# Two coupled Ising order parameters: the decoupled point and the bicritical lines

## Model and dimensions

I consider a model antiferromagnet in a magnetic field, with short-range forces and two one-component staggered magnetisations $m_1$ and $m_2$. The energy is even in each. In units of $k_BT$,

$$\mathcal H=\int d^dx\left[\tfrac12(\nabla m_1)^2+\tfrac12(\nabla m_2)^2+\mathcal V\right],$$

$$\mathcal V=\tfrac12R_1m_1^2+\tfrac12R_2m_2^2+\tfrac1{24}\left(U_1m_1^4+U_2m_2^4+2Vm_1^2m_2^2\right).$$

Let $\epsilon=4-d$ and let $\Lambda$ be the wave-number cutoff. The gradient term gives $m_i^2$ the dimension (length)$^{2-d}$. Hence $R_i$ has the dimension (length)$^{-2}$, and $U_i$ and $V$ have (length)$^{-\epsilon}$. My dimensionless variables are

$$r_i=\frac{R_i}{\Lambda^2},\qquad u_i=\frac{K_dU_i}{6\Lambda^{\epsilon}},\qquad w=\frac{K_dV}{6\Lambda^{\epsilon}},$$

where $K_d$ is the area of the unit sphere in $d$ dimensions divided by $(2\pi)^d$. I measure the $r_i$ from the multicritical point and write $r_1=t-g$, $r_2=t+g$. Unless I say otherwise, $u_1=u_2=u>0$ and $\rho=w/u$. The quartic form is positive for $\rho>-1$.

Rescaling lengths by $e^\ell$ multiplies $r_i$ by $e^{2\ell}$ and the quartic couplings by $e^{\epsilon\ell}$. The invariant combinations are $g/t$, $\rho$ and $u|t|^{-\epsilon/2}$, and the last is the expansion parameter for fluctuations.

## The Landau limit

Without fluctuations I minimise $\mathcal V$. The disordered phase occupies $t>|g|$. I define the *opening* $\Omega=|g|/t$ on its boundary, so here $\Omega=1$ and the two critical lines meet at an angle.

For $g>0$ the ordered phase has $m_1^2=-6R_1/U_1$. Its curvature along $m_2$ is proportional to $r_2-\rho r_1=(1-\rho)t+(1+\rho)g$. For $|\rho|<1$ and $t<0$, this result and its mirror image give a phase with both orders in the wedge

$$|g|<|t|\,\frac{1-\rho}{1+\rho}.\tag{1}$$

The point $t=g=0$ is then tetracritical. For $\rho>1$ the curvature stays positive down to $g=0$, where the two singly ordered phases have equal free energy. That half-line is a first-order transition, and the point is bicritical.

## The eigenvalue at the decoupled point

This step needs no expansion in $\epsilon$. I take two independent critical systems with correlation-length exponents $\nu_i$, each obeying hyperscaling, $\alpha_i=2-d\nu_i$. Let $E_i$ be the energy density with its critical mean subtracted, which I take to be the even operator of lowest dimension. Its conjugate field $t_i$ has eigenvalue $1/\nu_i$, so $E_i$ has dimension $\Delta_i=d-1/\nu_i$.

The leading coupling allowed by symmetry is $w\int E_1E_2\,d^dx$. At $w=0$ the correlation function of $E_1E_2$ factorises, so the dimensions add, and $w$ has the eigenvalue

$$y_w=d-\Delta_1-\Delta_2=\frac1{\nu_1}+\frac1{\nu_2}-d=\frac12\left(\frac{\alpha_1}{\nu_1}+\frac{\alpha_2}{\nu_2}\right).\tag{2}$$

Decoupled tetracriticality is stable against weak coupling for $y_w<0$ and unstable for $y_w>0$. At $y_w=0$ the linear order does not decide.

I check this with the free energy. The singular parts are $f_i\propto|t_i|^{2-\alpha_i}$, so $\langle E_i\rangle\propto|t_i|^{1-\alpha_i}$. The first-order correction $w\langle E_1\rangle\langle E_2\rangle$, divided by $\sqrt{|f_1f_2|}$, scales as $w|t_1|^{-\alpha_1/2}|t_2|^{-\alpha_2/2}$. At a common correlation length $\xi$ this is $w\xi^{y_w}$.

For two identical systems $y_w=\alpha/\nu$, which is negative for $\nu>2/d$. For $\alpha>0$ the correction $w|t|^{-\alpha}$ reaches order one at

$$t_\times\propto|w|^{1/\alpha}.\tag{3}$$

## The flow away from the decoupled point

Integrating out a momentum shell of relative width $d\ell$ adds $\frac12K_d\Lambda^d\,\mathrm{tr}\ln(\Lambda^2+\mathcal V'')\,d\ell$ to the potential, where $\mathcal V''$ is the matrix of second derivatives. The term linear in $\mathcal V''$ shifts the origin of the $r_i$, which my convention absorbs. The quadratic term and the rescaling give the one-loop equations

$$\frac{du_1}{d\ell}=\epsilon u_1-9u_1^2-w^2,\qquad \frac{dw}{d\ell}=w(\epsilon-3u_1-3u_2-4w),$$

$$\frac{dr_1}{d\ell}=(2-3u_1)r_1-wr_2,$$

and their partners with 1 and 2 exchanged. Their premise is that the couplings are of order $\epsilon$ and small. From here on I adopt this truncated flow as the model and leave ratios of eigenvalues unexpanded. I take $0<\epsilon\le1$ unless stated otherwise.

I write $u,\rho,t_\ell,g_\ell$ for running values and $u_0,\rho_0,t,g$ for initial ones. Then

$$\frac{du}{d\ell}=\epsilon u-(9+\rho^2)u^2,\qquad\frac{d\rho}{d\ell}=u\rho(1-\rho)(3-\rho),$$

$$\frac{d\ln t_\ell}{d\ell}=2-u(3+\rho),\qquad\frac{d\ln g_\ell}{d\ell}=2-u(3-\rho).\tag{4}$$

There are three fixed points with $u>0$, with eigenvalues $y_t$, $y_g$ and $y_\rho$ along $t$, $g$ and $\rho$:

| Point | $\rho$ | $u$ | $y_t$ | $y_g$ | $y_\rho$ |
|---|---|---|---|---|---|
| D, decoupled | 0 | $\epsilon/9$ | $2-\epsilon/3$ | $2-\epsilon/3$ | $\epsilon/3$ |
| I, isotropic | 1 | $\epsilon/10$ | $2-2\epsilon/5$ | $2-\epsilon/5$ | $-\epsilon/5$ |
| D′ | 3 | $\epsilon/18$ | $2-\epsilon/3$ | $2$ | $\epsilon/3$ |

The eigenvalue along $u$ is $-\epsilon$ at all three. A difference $u_1-u_2$ has the eigenvalue $\epsilon-18u$, which is negative at D and I.

At D, $\nu=3/(6-\epsilon)$ and $\alpha=\epsilon/(6-\epsilon)$. Equation (2) gives $y_w=\epsilon/3$, in agreement with the table. The decoupled Ising pair is therefore unstable, and I is stable in all three quartic couplings.

Rotating $(m_1,m_2)$ by $\pi/4$ maps $u\to(u+w)/2$ and $w\to(3u-w)/2$, that is, $\rho\to(3-\rho)/(1+\rho)$. So D′ is a decoupled pair in rotated variables.

## The critical lines

Near I, for $t>0$, the scaling hypothesis gives the singular free energy as $t^{d/y_t}\Phi(g/t^\phi)$ with $\phi=y_g/y_t$. A critical line is a singularity of $\Phi$ at a fixed argument, so the lines are $g=W_+t^\phi$ and $g=-W_-t^\phi$. Exchanging $m_1$ and $m_2$ reverses $g$, which makes the amplitudes equal:

$$g=\pm Wt^\phi,\qquad\phi=1+\theta,\qquad\theta=\frac{\epsilon}{10-2\epsilon}.\tag{5}$$

The slopes $\pm\phi Wt^{\phi-1}$ vanish as $t\to0$ for $\phi>1$. Both lines are then tangent to the axis $g=0$ and to each other.

To find $W$ and the corrections I integrate (4), for $\rho_0\ne0,1,3$. I define

$$G=\frac{\rho^3(15-15\rho+4\rho^2)}{5(1-\rho)^5},\qquad M=\frac{\rho^3(3-\rho)^3}{(1-\rho)^5},\qquad S=\frac{(1-\rho)^2}{\rho(3-\rho)},$$

with a subscript 0 for the value at $\rho_0$. Differentiation along the flow gives $d(uM)/d\ell=\epsilon uM$ and $dG/d\ell=uM$. With $A=u_0M_0/\epsilon$, it follows that

$$e^{\epsilon\ell}=1+\frac{G-G_0}{A},\qquad u=\frac{\epsilon Ae^{\epsilon\ell}}{M}.\tag{6}$$

In the same way $t_\ell\propto e^{2\ell}S$ and $g_\ell\propto e^{2\ell}(1-\rho)/\rho$.

My matching rule is to stop the flow at $|t_\ell|=1$ and apply the Landau results to the running parameters. The critical lines then lie at $|g_\ell|=t_\ell=1$. With the final $\rho$ as parameter,

$$t=e^{-2\ell}\frac{S_0}{S},\qquad\Omega=\frac{(1-\rho)(3-\rho_0)}{(3-\rho)(1-\rho_0)}.\tag{7}$$

By (4), their local exponent is

$$\phi_{\rm eff}=\frac{d\ln|g|}{d\ln t}=\frac{2-u(3-\rho)}{2-u(3+\rho)}.\tag{8}$$

## Limits and crossovers

### Small and large $u_0e^{\epsilon\ell}$

To first order in $\rho$, the solution of (4) is

$$u=\frac{u_0e^{\epsilon\ell}}{Z},\qquad\rho=\rho_0Z^{1/3},\qquad Z=1+\frac{9u_0}{\epsilon}\left(e^{\epsilon\ell}-1\right).$$

While $Z-1\ll1$, $u$ follows power counting with relative correction $-(Z-1)$, and $\rho$ changes by the fraction $(Z-1)/3$. For large $Z$,

$$u\simeq\frac\epsilon9\left[1-\left(\frac{\epsilon}{9u_0}-1\right)e^{-\epsilon\ell}\right].$$

For $9u_0\ll\epsilon$ the crossover between these regimes is the Ginzburg scale $t_G\sim(9u_0/\epsilon)^{2/\epsilon}$, obtained from $t\simeq e^{-2\ell}$.

### Weak coupling, $0<\rho\ll1$

I set $u_0=\epsilon/9$, so that each subsystem starts at its Ising fixed point. The expansions $G\simeq3\rho^3(1+4\rho)$ and $M\simeq27\rho^3(1+4\rho)$ turn (6) and (7) into

$$\rho\simeq\rho_0z\left[1-\tfrac43\rho_0(z-1)\right],\quad z=e^{\epsilon\ell/3},\qquad\Omega\simeq1-\tfrac23\rho_0\left(t^{-\alpha}-1\right).$$

The lines begin to close through the combination $\rho_0t^{-\alpha}$ found in the free energy.

I define the crossover $t_\times$ by $\rho=1/2$, where $G=34/5$ and $S=1/5$. For small $\rho_0$,

$$t_\times\simeq\frac{5}{3\rho_0}\left(\frac{15\rho_0^3}{34}\right)^{2/\epsilon}\left[1+\left(\frac8\epsilon-\frac53\right)\rho_0\right].\tag{9}$$

The power of $\rho_0$ is $6/\epsilon-1=1/\alpha$, as (3) requires.

### Near isotropy, $|1-\rho|\ll1$

For $0<\rho_0<3$, large $\ell$ in (6) requires large $|G|$, so $\rho\to1$. With $x=1-\rho$,

$$G\simeq\frac{4}{5x^5}\left(1-\frac{5x}4\right),\qquad S\simeq\frac{x^2}2\left(1+\frac x2\right).$$

Once $|x|\,e^{\epsilon\ell}\gg|1-G_0/A|$ as well, (6) gives $e^{\epsilon\ell}\simeq G/A$ through relative order $x$. The first of equations (7) then becomes $(t/t_I)^\theta\simeq|x|(1+x/4)$, with the scale $t_I=2S_0(5|A|/4)^{2/\epsilon}$. The second gives $\Omega\propto|x|(1-x/2)$. Eliminating $x$, I find

$$|g|\simeq Wt^\phi\left[1-\tfrac34\,\mathrm{sgn}(1-\rho_0)\left(\frac t{t_I}\right)^\theta\right],\qquad W=\frac{3-\rho_0}{2|1-\rho_0|}\,t_I^{-\theta}.\tag{10}$$

Under these two conditions on $x$ and $\ell$, this recovers the pure power law (5), with a relative correction of order $(t/t_I)^\theta\ll1$.

The sign of $1-\rho$ is conserved by the flow. For $1<\rho_0<3$ the first-order line therefore survives and the point is bicritical. For $0<\rho_0<1$ the wedge (1) survives at $t<0$, with half-width $|t|\,\Omega\,(1-\rho)/(1+\rho)$. Both factors after $|t|$ vanish linearly in $x$, so the half-width scales as $|t|^{2\phi-1}$. Weak repulsive coupling thus gives a tetracritical point with the exponents of I.

### Negative and large $\rho_0$

For $-1<\rho_0<0$ the ratio $\rho$ decreases. Since $G(-1)$ is finite, (6) shows that it reaches $-1$ at finite $\ell$, where the quartic form ceases to be positive. The rotation maps $\rho_0>3$ onto this same interval. Neither range flows to I.

### Dimension near and above four

At $\rho_0=1$, equation (4) gives $d\ln(g_\ell/t_\ell)/d\ell=2u$. For either sign of $\epsilon$,

$$\Omega=\left[1+\frac{10u_0}{\epsilon}\left(e^{\epsilon\ell}-1\right)\right]^{-1/5}.$$

For $|\epsilon|\ell\ll1$ this reduces to $(1+10u_0\ell)^{-1/5}$, with $\ell\simeq\frac12\ln(1/t)$ at leading order. In four dimensions the lines therefore close logarithmically. For $\epsilon>0$ the power law takes over beyond $\ell\sim1/\epsilon$, once $10u_0e^{\epsilon\ell}\gg\epsilon$ as well. For $\epsilon<0$ the opening tends to $(1+10u_0/|\epsilon|)^{-1/5}$, and the lines meet at a finite angle.

## Numbers for the model antiferromagnet

I take $d=$ 3 and $u_0=\epsilon/9$. I assume a multicritical temperature $T_m=$ 3 K, a multicritical field $B_m=$ 1 T and a length $\Lambda^{-1}=$ 0.5 nm. I also assume the scaling fields

$$t=\frac{T-T_m}{T_m},\qquad g=\frac{B-B_m}{B_m}-pt,$$

with $p$ a constant. The results belong to this model, and I claim none of them for a real compound such as GdAlO$_3$.

At D the truncated flow gives $\nu=$ 0.600, $\alpha=$ 0.200 and $y_w=$ 0.333. At I it gives $\phi=$ 1.125, and the wedge exponent is 1.25. For three assumed weak couplings, (6) and (7) place the crossover as follows.

| $\rho_0$ | $t_\times$ | $t_\times$ from (9) | $T-T_m$ (mK) | Length $e^\ell/\Lambda$ (nm) |
|---|---|---|---|---|
| 0.05 | 1.40 × 10⁻⁷ | 1.33 × 10⁻⁷ | 4.21 × 10⁻⁴ | 7380 |
| 0.1 | 6.36 × 10⁻⁶ | 5.30 × 10⁻⁶ | 0.0191 | 741 |
| 0.2 | 4.38 × 10⁻⁴ | 2.35 × 10⁻⁴ | 1.31 | 57.1 |

By (3), halving a very weak coupling lowers $t_\times$ by a factor of 32. If I instead assume $\nu=$ 0.63 in (2), then $y_w=$ 0.175 is still positive, and the factor becomes 545.

The critical lines have slopes $dB/dT=(B_m/T_m)(p\pm\Omega\phi_{\rm eff})$ and are separated by $\Delta B=2B_m\Omega t$. For a bicritical case I assume $\rho_0=$ 1.5, which gives $W=$ 0.679 and $t_I=$ 570.

| $t$ | $\Omega$ from (7) | $Wt^\theta$ | $\Omega$ from (10) | $\phi_{\rm eff}$ | $\Delta B$ (mT) |
|---|---|---|---|---|---|
| 10⁻² | 0.459 | 0.382 | 0.454 | 1.149 | 9.18 |
| 10⁻⁴ | 0.238 | 0.215 | 0.238 | 1.138 | 0.0477 |
| 10⁻⁶ | 0.128 | 0.121 | 0.128 | 1.132 | 2.56 × 10⁻⁴ |

In each row the corrected form (10) is closer to (7) than the pure power is, and $\phi_{\rm eff}$ lies above $\phi$. For the weak coupling $\rho_0=$ 0.1, the opening at $t=$ 10⁻⁶ is still 0.564, and $\phi_{\rm eff}=$ 1.077 lies below $\phi$.

The figure compares the opening from (7) with the pure power $Wt^\theta$ for $\rho_0=$ 1.5 and $\rho_0=$ 0.1, at $d=$ 3 and $u_0=\epsilon/9$. The bicritical curve approaches its power law from above and is followed closely by the corrected form (10). At weak coupling the opening stays near the Landau value $\Omega=1$ for the first few decades, bends down around $t_\times$, and only slowly approaches its power law from below.

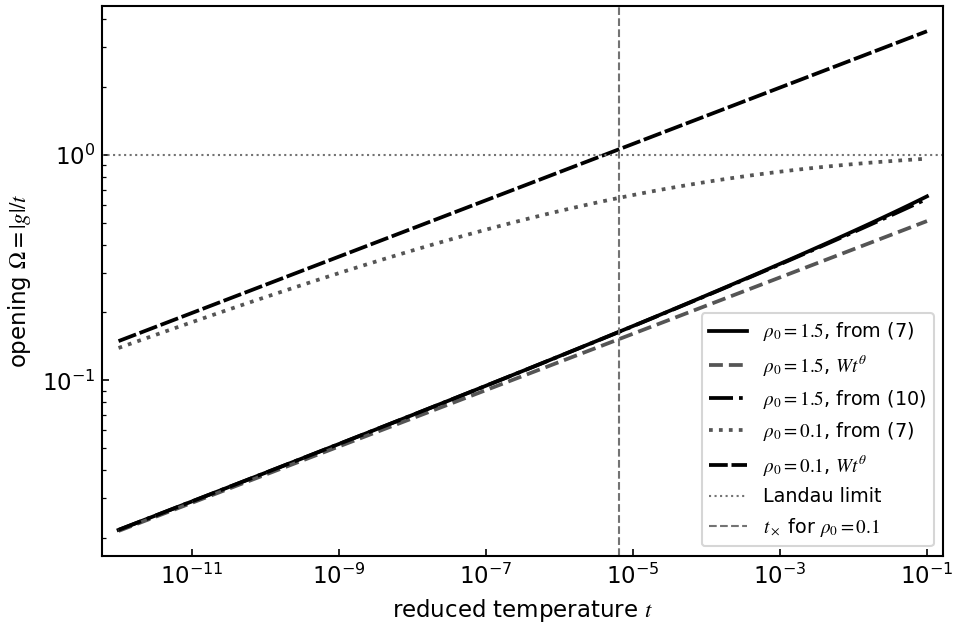

In both cases the two slopes tend to $pB_m/T_m$, the slope of the axis $g=0$. In the asymptotic regime $\Omega\propto t^\theta$, so reducing the opening tenfold takes 8.0 decades of $t$.